\section*{Electron transfer in a Debye liquid: the non-interacting blip approximation}

\subsection*{Problem}

An electron moves between a donor ($\sigma_z=+1$) and an acceptor ($\sigma_z=-1$) in a model polar liquid that stands in for water. The polarization of the liquid is a set of harmonic oscillators with mass-weighted coordinates $x_\alpha$, and the Hamiltonian is
\begin{equation}\label{eq:H}
H=-\frac{\hbar\Delta}{2}\sigma_x+\frac{\hbar\varepsilon}{2}\sigma_z+\frac{\sigma_z}{2}Y+H_B ,
\end{equation}
with $Y=\sum_\alpha c_\alpha x_\alpha$ and $H_B=\frac12\sum_\alpha(p_\alpha^2+\omega_\alpha^2x_\alpha^2)$. The spectral density has the Debye form
\begin{equation}\label{eq:J}
J(\omega)=\frac{\pi}{2}\sum_\alpha\frac{c_\alpha^2}{\omega_\alpha}\,\delta(\omega-\omega_\alpha)=\frac{2\lambda\,\omega_c\,\omega}{\omega^2+\omega_c^2}.
\end{equation}
Four parameters are assumed, so the results belong to the model: the reorganization energy $\lambda=0.8$~eV, the polarization relaxation time $1/\omega_c=0.2$~ps, the electronic coupling $V=\hbar\Delta/2=1$~meV and the bias $\hbar\varepsilon=50$~meV. The temperature is $T=300$~K, and $\beta=1/k_BT$. Until $t=0$ the electron is held on the donor, and the liquid is in equilibrium with it.

(a) Write $P(t)=\langle\sigma_z(t)\rangle$ as a series of blips and sojourns. (b) Sum the series in the non-interacting blip approximation (NIBA). (c) Evaluate the kernels and the discarded terms for the Debye bath. (d) Find the transfer rates, $P(\infty)$ and the mean relaxation time. (e) Compare the rates with the Marcus formula.

\subsection*{(a) The series}

\paragraph{Which site lies higher.}
At fixed $\sigma_z=\pm1$, oscillator $\alpha$ has its minimum at $x_\alpha=\mp c_\alpha/2\omega_\alpha^2$. Moving all oscillators from the minima of one site to those of the other costs
\begin{equation}
\sum_\alpha\frac{c_\alpha^2}{2\omega_\alpha^2}=\frac1\pi\int_0^\infty\frac{J(\omega)}{\omega}\,d\omega=\lambda .
\end{equation}
The coupling lowers both wells by the same amount, $\lambda/4$, and leaves their frequencies unchanged. The donor therefore lies $\hbar\varepsilon$ above the acceptor in free energy. The vertical gap $\hbar\varepsilon+Y$ has the initial mean $\hbar\varepsilon-\lambda$.

\paragraph{One function carries the bath.}
Define
\begin{equation}\label{eq:Q}
Q(t)=\frac{1}{\pi\hbar}\int_0^\infty\frac{J(\omega)}{\omega^2}\Big[\coth\frac{\beta\hbar\omega}{2}\,(1-\cos\omega t)+i\sin\omega t\Big]d\omega .
\end{equation}
In $Q=Q'+iQ''$ the primes mark the real and imaginary parts; dots mark time derivatives. Two differentiations give $\hbar^2\ddot Q(t)=\langle Y(t)Y(0)\rangle$, the correlation function in the thermal state of $H_B$. The initial values are $Q(0)=0$ and $\dot Q(0)=i\lambda/\hbar$.

\paragraph{What a blip is.}
The density matrix is a double sum over a forward path $\sigma(t)$ and a backward path $\bar\sigma(t)$, each with values $\pm1$. Put $\xi=(\sigma-\bar\sigma)/2$ and $\eta=(\sigma+\bar\sigma)/2$. A sojourn is an interval with $\xi=0$ and $\eta=\pm1$, spent in a diagonal element. A blip is an interval with $\eta=0$ and $\xi=\pm1$, spent in an off-diagonal element. Each flip of either path turns one kind into the other.

A population starts and ends on the diagonal, so its paths have an even number of flips, at times $0<t_1<\dots<t_{2n}<t$. Set $t_0=0$ and $t_{2n+1}=t$. Blip $j=1,\dots,n$ has the sign $\xi_j$ and the length $\tau_j=t_{2j}-t_{2j-1}$. Sojourn $k=0,\dots,n$ has the sign $\eta_k$ and the length $s_k=t_{2k+1}-t_{2k}$, and $\eta_0=+1$.

\paragraph{Where the alternating sign comes from.}
A flip contributes $i\Delta/2$ on the forward path and $-i\Delta/2$ on the backward path. If a blip returns to the sojourn state that it left, one path has flipped twice, which gives $-\Delta^2/4$. If it ends in the other state, each path has flipped once, which gives $+\Delta^2/4$. Both cases are covered by $-\eta_{j-1}\eta_j\Delta^2/4$, and the product over the blips is $(-\Delta^2/4)^n\eta_0\eta_n$. Measuring $\sigma_z$ supplies another $\eta_n$ and leaves $(-\Delta^2/4)^n$. The bias contributes the phase $e^{-i\varepsilon\xi_j\tau_j}$ during a blip and cancels between the two paths during a sojourn.

\paragraph{Why the interactions come in fours.}
For a harmonic bath that is coupled linearly and starts in the thermal state of $H_B$, the trace over the bath gives the Feynman--Vernon factor $e^{-\Phi}$, with
\begin{equation}
\Phi=\int_0^t\!du\int_0^u\!du'\,\xi(u)\big[\ddot Q'(u-u')\,\xi(u')+i\ddot Q''(u-u')\,\eta(u')\big].
\end{equation}
The later time $u$ has to lie in a blip. If $u'$ lies in the same blip, the integral is $Q'(\tau_j)$, because $Q'(0)=\dot Q'(0)=0$. If $u'$ lies in an earlier interval, the domain is a rectangle, and the integral of a second derivative is a signed sum over its four corners. With $Q_{a,b}=Q(t_a-t_b)$, an earlier blip $k$ adds $\xi_j\Lambda_{jk}\xi_k$ to $\Phi$, and an earlier sojourn $k$ adds $-i\xi_jX_{jk}\eta_k$, where
\begin{align}
\Lambda_{jk}&=Q'_{2j,2k-1}+Q'_{2j-1,2k}-Q'_{2j,2k}-Q'_{2j-1,2k-1},\label{eq:Lam}\\
X_{jk}&=Q''_{2j,2k+1}+Q''_{2j-1,2k}-Q''_{2j,2k}-Q''_{2j-1,2k+1}.\label{eq:X}
\end{align}

\paragraph{Where the preparation enters.}
The liquid of the problem starts in a thermal state displaced to the donor minima. The displacement adds to $Y(t)$ the ordinary function $-\sum_\alpha(c_\alpha^2/2\omega_\alpha^2)\cos\omega_\alpha t=-\hbar\dot Q''(t)$. This acts as a time-dependent bias and gives blip $j$ the phase $\exp[i\xi_j(Q''_{2j,0}-Q''_{2j-1,0})]$, which cancels the two terms of $X_{j0}$ that contain $t_0$. From here on, therefore,
\begin{equation}\label{eq:X0}
X_{j0}=Q''_{2j,1}-Q''_{2j-1,1},\qquad X_{10}=Q''(\tau_1).
\end{equation}
Collecting all factors gives the series
\begin{equation}\label{eq:series}
P(t)=1+\sum_{n=1}^\infty\Big(-\frac{\Delta^2}{4}\Big)^n\int_{0<t_1<\dots<t_{2n}<t}dt_1\cdots dt_{2n}\sum_{\xi_1,\dots,\xi_n}\;\sum_{\eta_1,\dots,\eta_n}e^{-W},
\end{equation}
\begin{equation}
W=\sum_{j=1}^n\Big[Q'(\tau_j)+i\varepsilon\xi_j\tau_j+\sum_{k=1}^{j-1}\xi_j\Lambda_{jk}\xi_k-i\sum_{k=0}^{j-1}\xi_jX_{jk}\eta_k\Big].
\end{equation}

\subsection*{(b) The summation}

\paragraph{The approximation has three parts.}
The NIBA is the replacement
\begin{equation}\label{eq:niba}
\Lambda_{jk}\to0,\qquad X_{jk}\to0\quad(k<j-1),\qquad X_{j,j-1}\to Q''(\tau_j).
\end{equation}
It keeps the intrablip term $Q'(\tau_j)$ and a coupling of each blip to the preceding sojourn. The third part is a separate step: for $j\ge2$, Eq.~\eqref{eq:X} gives $X_{j,j-1}=Q''(\tau_j)+Q''(s_{j-1})-Q''(\tau_j+s_{j-1})$, and the last two terms are dropped. After this step no sojourn length remains in $W$.

\paragraph{Why the first blip differs from the rest.}
Blip $j$ now carries the factor $e^{-Q'(\tau_j)}\exp\{i\xi_j[\eta_{j-1}Q''(\tau_j)-\varepsilon\tau_j]\}$. For $j\ge2$, the sum over $\eta_{j-1}$ and $\xi_j$ turns the phase factor into $4\cos Q''\cos\varepsilon\tau_j$. For $j=1$ the preceding sign is fixed at $\eta_0=+1$, and the sum over $\xi_1$ gives $2\cos(\varepsilon\tau_1-Q'')$. The missing factor of two comes from the sum over $\eta_n$, which does not occur in $W$. Define
\begin{align}
K_s(t)&=\Delta^2e^{-Q'(t)}\cos Q''(t)\,\cos\varepsilon t,\label{eq:Ks}\\
K_a(t)&=\Delta^2e^{-Q'(t)}\sin Q''(t)\,\sin\varepsilon t,\label{eq:Ka}
\end{align}
which are even and odd in the bias, respectively. The first blip then contributes $-(K_s+K_a)$, and each later blip contributes $-K_s$.

\paragraph{Why the series is geometric.}
The $n$th term is a convolution of $n$ blips and $n+1$ sojourns. Under the Laplace transform $\hat f(z)=\int_0^\infty e^{-zt}f(t)\,dt$ it becomes a product, in which each sojourn gives $1/z$. Since $Q'\ge0$, the kernels are bounded by $\Delta^2$, and for $\mathrm{Re}\,z>\Delta$ the sum converges:
\begin{equation}\label{eq:Pz}
\hat P(z)=\frac1z+\sum_{n=1}^\infty(-1)^n\frac{(\hat K_s+\hat K_a)\hat K_s^{\,n-1}}{z^{n+1}}=\frac{1-\hat K_a/z}{z+\hat K_s}.
\end{equation}
Rearranged, this reads $z\hat P-1=-\hat K_s\hat P-\hat K_a/z$. With $P(0)=1$ its inverse transform is
\begin{equation}\label{eq:gme}
\frac{dP}{dt}=-\int_0^tK_s(t-t')\,P(t')\,dt'-\int_0^tK_a(t')\,dt'.
\end{equation}
The kernel $K_a$ stands in a source term because it occurs at most once in each product, at the first blip.

\paragraph{A check of the normalization.}
Without a bath, $Q=0$ and the replacement \eqref{eq:niba} discards nothing. Then $\hat K_a=0$ and $\hat K_s=\Delta^2z/(z^2+\varepsilon^2)$. Equation~\eqref{eq:Pz} inverts to $P=(\varepsilon^2+\Delta^2\cos\Omega t)/\Omega^2$ with $\Omega^2=\varepsilon^2+\Delta^2$, the Rabi oscillation of the isolated two-level system.

\subsection*{(c) The Debye bath}

\paragraph{Doing the frequency integral.}
Introduce the first Matsubara frequency and three pure numbers,
\begin{equation}
\nu=\frac{2\pi}{\beta\hbar},\qquad r=\frac{\omega_c}{\nu},\qquad A=\frac{\lambda}{\hbar\omega_c},\qquad b=\frac{\varepsilon}{\nu}.
\end{equation}
The data give $k_BT=25.9$~meV, $\nu=247\ \mathrm{ps}^{-1}$, $r=0.0203$, $A=243$, $b=0.308$ and $\Delta=3.04\ \mathrm{ps}^{-1}$.

With $J$ continued as an odd function, $\pi\hbar\ddot Q$ is the integral of $J(\omega)e^{-i\omega t}/(1-e^{-\beta\hbar\omega})$ over the whole real axis. For $t>0$ the contour closes in the lower half-plane. It encloses the poles at $-i\omega_c$ and $-im\nu$, $m=1,2,\dots$, which are distinct because $r<1$. The residues give
\begin{equation}
\ddot Q=\frac{\lambda\omega_c}{\hbar}\Big[(\cot\pi r-i)\,e^{-\omega_ct}+\frac2\pi\sum_{m=1}^\infty\frac{m\,e^{-m\nu t}}{m^2-r^2}\Big].
\end{equation}
Integrate twice from the initial values of $Q$, and collect the terms linear in $t$ with $\pi\cot\pi r=1/r-2r\sum_m(m^2-r^2)^{-1}$. In terms of $y=\nu t$ the result is
\begin{equation}\label{eq:QD}
Q=A\Big[\frac y\pi+(\cot\pi r-i)(e^{-ry}-1)+\frac{2r^2}{\pi}\sum_{m=1}^\infty\frac{e^{-my}-1}{m(m^2-r^2)}\Big].
\end{equation}
In particular $Q''=A(1-e^{-\omega_ct})$. At long times $Q'$ grows linearly, with the slope $A\nu/\pi=19.1\ \mathrm{fs}^{-1}$, so both kernels decay exponentially and all their moments exist.

\paragraph{What has been discarded.}
Inserting $Q''$ into Eq.~\eqref{eq:X} gives
\begin{equation}
X_{jk}=Q''(\tau_j)\big[e^{-\omega_c(t_{2j-1}-t_{2k+1})}-e^{-\omega_c(t_{2j-1}-t_{2k})}\big],
\end{equation}
where the second exponential is absent for $k=0$ by Eq.~\eqref{eq:X0}. For $j\ge2$ the nearest sojourn thus has $X_{j,j-1}=Q''(\tau_j)(1-e^{-\omega_cs_{j-1}})$. In Eq.~\eqref{eq:Lam} the constant and linear parts of $Q'$ cancel among the four corners. Each exponential $e^{-\gamma t}$ in $Q'$, with $\gamma=\omega_c$ or $m\nu$, leaves its coefficient times
\begin{equation}
e^{-\gamma(t_{2j-1}-t_{2k})}\,(1-e^{-\gamma\tau_j})(1-e^{-\gamma\tau_k}).
\end{equation}
Every discarded term of blip $j$ therefore falls off at least as fast as $e^{-\omega_cs_{j-1}}$. The NIBA gives each blip the weight that it has after an infinitely long sojourn, when the liquid has come to equilibrium with the occupied site.

\subsection*{(d) Rates and the final population}

\paragraph{Reading the kernels as rates.}
For the populations $p_D=(1+P)/2$ and $p_A=(1-P)/2$, Eq.~\eqref{eq:gme} becomes
\begin{equation}
\dot p_D=-\int_0^t\big[K_+(t-t')\,p_D(t')-K_-(t-t')\,p_A(t')\big]dt',
\end{equation}
with $K_\pm=(K_s\pm K_a)/2$. The time integrals of these kernels define the forward rate $k_+$, from donor to acceptor, and the backward rate $k_-$. Since $Q(-t)=Q(t)^*$,
\begin{equation}\label{eq:k}
k_\pm=\frac{\Delta^2}{2}\int_0^\infty e^{-Q'}\cos(\varepsilon t\mp Q'')\,dt=\frac{\Delta^2}{4}\int_{-\infty}^\infty e^{-Q(t)\pm i\varepsilon t}\,dt .
\end{equation}
Hence $\hat K_s(0)=k_++k_-\equiv\Gamma$ and $\hat K_a(0)=k_+-k_-$.

\paragraph{Where detailed balance comes from.}
With $a=\beta\hbar\omega/2$, the bracket in Eq.~\eqref{eq:Q} equals $[\cosh a-\cosh(a-i\omega t)]/\sinh a$. This makes $Q$ analytic in the strip $-\beta\hbar<\mathrm{Im}\,t<0$ and continuous on its edges. On the middle line $t=u-i\beta\hbar/2$ it takes the real values
\begin{equation}\label{eq:S}
S(u)=\frac{1}{\pi\hbar}\int_0^\infty\frac{J(\omega)}{\omega^2}\,\frac{\cosh a-\cos\omega u}{\sinh a}\,d\omega ,
\end{equation}
which are even in $u$. Throughout the strip, the real part of the bracket is at least $(1-\cos\omega u)/\sinh a$, where $u=\mathrm{Re}\,t$. For an Ohmic bath, meaning $J\propto\omega$ at small $\omega$ as in Eq.~\eqref{eq:J}, and for $T>0$, the integral of this bound grows linearly with $|u|$. The contour in Eq.~\eqref{eq:k} can then be moved to the middle line without end contributions:
\begin{equation}\label{eq:kS}
k_\pm=\frac{\Delta^2}{2}\,e^{\pm\beta\hbar\varepsilon/2}\int_0^\infty e^{-S(u)}\cos\varepsilon u\,du .
\end{equation}
The integral is the same for both directions, so $k_+/k_-=e^{\beta\hbar\varepsilon}$.

\paragraph{The numbers.}
Setting $y=v-i\pi$ in Eq.~\eqref{eq:QD}, with $v=\nu u\ge0$, cancels the imaginary terms and leaves
\begin{equation}\label{eq:SD}
S=A\Big[\frac v\pi+\frac{e^{-rv}}{\sin\pi r}-\cot\pi r+\frac{2r^2}{\pi}\sum_{m=1}^\infty\frac{(-1)^me^{-mv}-1}{m(m^2-r^2)}\Big].
\end{equation}
Equation~\eqref{eq:kS} now reads $k_\pm=(\Delta^2/2\nu)\,e^{\pm\pi b}\,G$, and quadrature gives
\begin{equation}
G=\int_0^\infty e^{-S}\cos bv\,dv=4.90 \times 10^{-4}.
\end{equation}
The prefactor, which carries the unit, is $\Delta^2/2\nu=18.7\ \mathrm{ns}^{-1}$, and $e^{\pi b}=2.63$. Therefore
\begin{equation}
k_+=0.0241\ \mathrm{ns}^{-1},\qquad k_-=0.00349\ \mathrm{ns}^{-1},\qquad \Gamma=0.0276\ \mathrm{ns}^{-1}.
\end{equation}
Direct quadrature of the real-time integrals in Eq.~\eqref{eq:k} reproduces both rates, giving $k_+=0.0241\ \mathrm{ns}^{-1}$ and $k_-=0.00348\ \mathrm{ns}^{-1}$.

\paragraph{Why a long-time limit exists.}
The final-value theorem requires that $z\hat P=(z-\hat K_a)/(z+\hat K_s)$ have no pole with $\mathrm{Re}\,z\ge0$. In that half-plane $|e^{-zt}-1|\le|z|t$, so that $|\hat K_s(z)-\Gamma|\le M|z|$, where
\begin{equation}
M=\Delta^2\int_0^\infty t\,e^{-Q'(t)}\,dt=9.25 \times 10^{-5}.
\end{equation}
A zero of $z+\hat K_s$ would need $|z+\Gamma|\le M|z|$. But $\Gamma>0$ implies $|z+\Gamma|>|z|$ there, and $M<1$, so there is no such zero. The theorem applies and gives
\begin{equation}\label{eq:Pinf}
P(\infty)=-\frac{\hat K_a(0)}{\hat K_s(0)}=-\frac{k_+-k_-}{k_++k_-}=-\tanh\frac{\hbar\varepsilon}{2k_BT}=-0.747.
\end{equation}
The acceptor ends with the population $p_A=0.874$. The minus sign follows from the term $+\hbar\varepsilon\sigma_z/2$ in Eq.~\eqref{eq:H}, which puts the donor higher. The parameters $\Delta$, $\lambda$ and $\omega_c$ have dropped out: Eq.~\eqref{eq:Pinf} is the Boltzmann distribution over the two wells at $\Delta=0$.

\paragraph{How much the memory changes the relaxation time.}
Define the mean relaxation time as
\begin{equation}
t_R=\int_0^\infty\frac{P(t)-P(\infty)}{1-P(\infty)}\,dt .
\end{equation}
It is the limit of $[\hat P-P(\infty)/z]/[1-P(\infty)]$ as $z\to0$. Insert $\hat K_{s,a}(z)=\hat K_{s,a}(0)-\mu_{s,a}z+O(z^2)$ into Eq.~\eqref{eq:Pz}, with the first moments $\mu_{s,a}=\int_0^\infty tK_{s,a}\,dt$. This gives
\begin{equation}
t_R=\frac1\Gamma\Big[1+\frac{\mu_a+P(\infty)\,\mu_s}{1-P(\infty)}\Big].
\end{equation}
Both moments are bounded in magnitude by $M$, and $P(\infty)<0$, so the fraction in the bracket is at most $M$ in magnitude. Within this relative error,
\begin{equation}
t_R=1/\Gamma=36.2\ \mathrm{ns},
\end{equation}
which is $1.81 \times 10^{5}$ times the polarization relaxation time.

\subsection*{(e) The Marcus formula}

\paragraph{Two further replacements are needed.}
The first treats the bath as classical, $\coth a\to1/a$, and turns Eq.~\eqref{eq:Q} into
\begin{equation}
Q'=\frac{2\lambda}{\beta\hbar^2\omega_c^2}\,\big(\omega_ct-1+e^{-\omega_ct}\big).
\end{equation}
The second freezes the liquid during a blip, by keeping the leading order in $\omega_ct$ of both $Q'$ and $Q''$:
\begin{equation}
Q_M(t)=\frac{t^2}{t_b^2}+\frac{i\lambda t}{\hbar},\qquad t_b=\hbar\sqrt{\frac{\beta}{\lambda}}=4.58\ \mathrm{fs}.
\end{equation}
The time $t_b$ sets the length of a blip, and $\omega_ct_b=0.0229$. At $t=t_b$ the full expression \eqref{eq:QD} gives $Q'=1.05$ and $Q''=5.50$, against $1$ and $5.56$ from $Q_M$. With $Q_M$ the integral in Eq.~\eqref{eq:k} is Gaussian and yields the Marcus rates
\begin{equation}
k_\pm^M=\frac{V^2}{\hbar}\sqrt{\frac{\pi}{\lambda k_BT}}\,\exp\Big[-\frac{(\lambda\mp\hbar\varepsilon)^2}{4\lambda k_BT}\Big].
\end{equation}
The prefactor is $18.7\ \mathrm{ns}^{-1}$, and the forward barrier is $(\lambda-\hbar\varepsilon)^2/4\lambda=176$~meV. Hence $k_+^M=0.0209\ \mathrm{ns}^{-1}$ and $k_-^M=0.00302\ \mathrm{ns}^{-1}$.

\paragraph{Where the difference lies.}
The Marcus rates also have the ratio $e^{\beta\hbar\varepsilon}$. They give the same $P(\infty)$, and the NIBA rates exceed them by a common factor, $k_\pm/k_\pm^M=1.16$. On the middle line $Q_M$ equals $\beta\lambda/4+u^2/t_b^2$, whereas Eq.~\eqref{eq:S} gives
\begin{equation}
S(0)=\frac{1}{\pi\hbar}\int_0^\infty\frac{J(\omega)}{\omega^2}\tanh\frac{\beta\hbar\omega}{4}\,d\omega<\frac{\beta\lambda}{4},
\end{equation}
because $\tanh x<x$ for $x>0$. The quantum oscillators thus lower the exponent, here from $\beta\lambda/4=7.74$ to $S(0)=7.61$. The resulting factor $e^{\beta\lambda/4-S(0)}=1.14$ accounts for most of the increase. The remaining factor, $1.01$, comes from the difference between $S(u)-S(0)$ and the parabola $u^2/t_b^2$.

The NIBA integrand lies above its Marcus counterpart but has almost the same shape, so the two nearly coincide once the Marcus curve is multiplied by $e^{\beta\lambda/4-S(0)}$. The curves show $e^{-S(u)}\cos\varepsilon u$ from Eq.~\eqref{eq:kS} and the same expression with $\beta\lambda/4+u^2/t_b^2$ in place of $S$, for $\lambda=0.8$~eV, $1/\omega_c=0.2$~ps, $\hbar\varepsilon=50$~meV and $T=300$~K. Both decay on the scale $t_b$, and the areas under them are in the ratio of the rates, $k_\pm/k_\pm^M=1.16$.

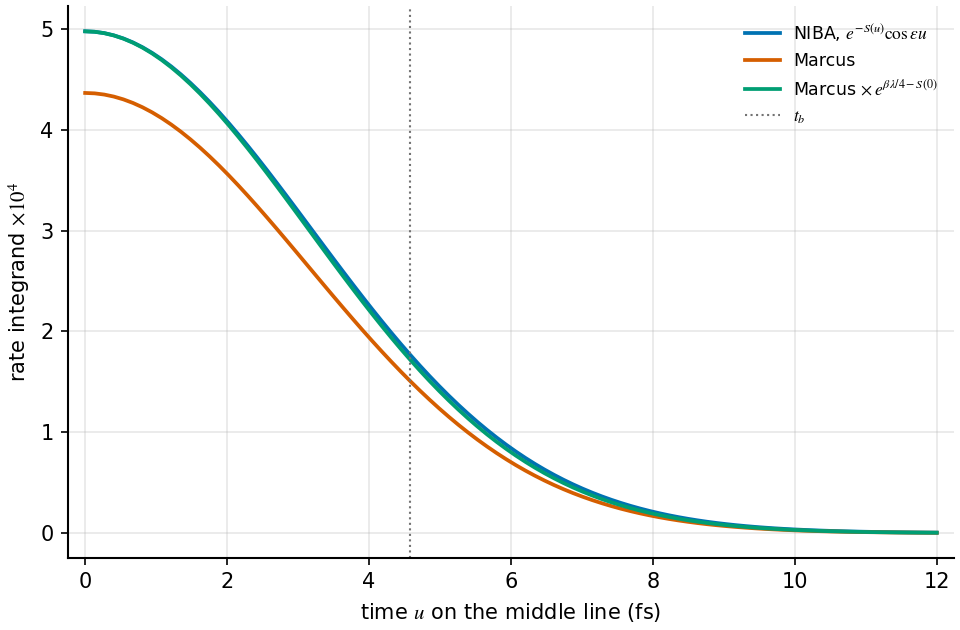

